Electrons in a plane meet dilute, identical, impenetrable disks of radius $a$. Beam attenuation counts every deflection and gives the total cross-section $\lambda$, a length in two dimensions. The decay of a current weights each deflection $\varphi$ by $1-\cos\varphi$ and gives $\lambda_{tr}$. The red curve is their ratio from exact partial-wave sums, with $k$ the electron wave number.

Suppose the two experiments, at one energy, give a ratio of 0.65, and a slight increase in energy raises it. **Is the disk comparable to the wavelength or much larger, and what is $ka$?**

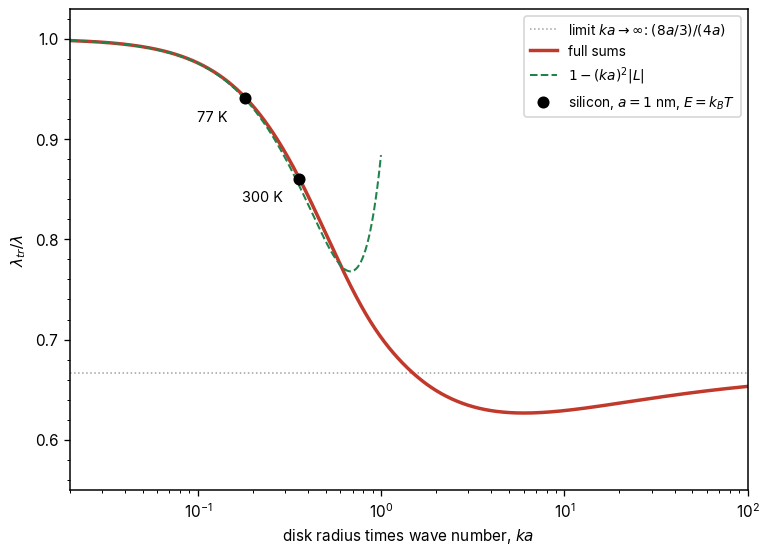

**Line of reasoning.** A horizontal line at 0.65 cuts the red curve twice, once on each side of its minimum. With $a$ fixed, more energy means a step to the right. Only the crossing on the rising branch responds with a larger ratio, so the disk is much larger than the wavelength: $ka\approx70$, or a diameter of about $70/\pi\approx22$ wavelengths. The curve is shallow there, so a small error in the ratio shifts $ka$ considerably.

The ratio alone could not decide, because it fixes only the mean cosine, $\langle\cos\varphi\rangle=1-\lambda_{tr}/\lambda=0.35$, which both crossings share.

The dotted line shows what the large disk does. Half of its limiting $\lambda=4a$ is reflection from the geometric width $2a$; the other half is diffraction that forms the shadow, with $\cos\varphi\to1$. The reflected half must therefore supply all of $\lambda_{tr}=8a/3$, so its own mean cosine is $1-(8a/3)/(2a)=-1/3$. Reflection is backward on average, yet the total is forward-weighted.

This sets a condition on the attenuation experiment. The shadow scattering follows the single-slit pattern $\sin^2(ka\varphi)/\varphi^2$, with 90% of its weight between the first zeros at $\pm\pi/(ka)\approx\pm0.045$ rad, or 2.6 degrees. A detector that accepts this whole central peak as unscattered beam records about $2.2a$ instead of $4a$, and the apparent ratio rises to about 1.2, beyond the top of the frame.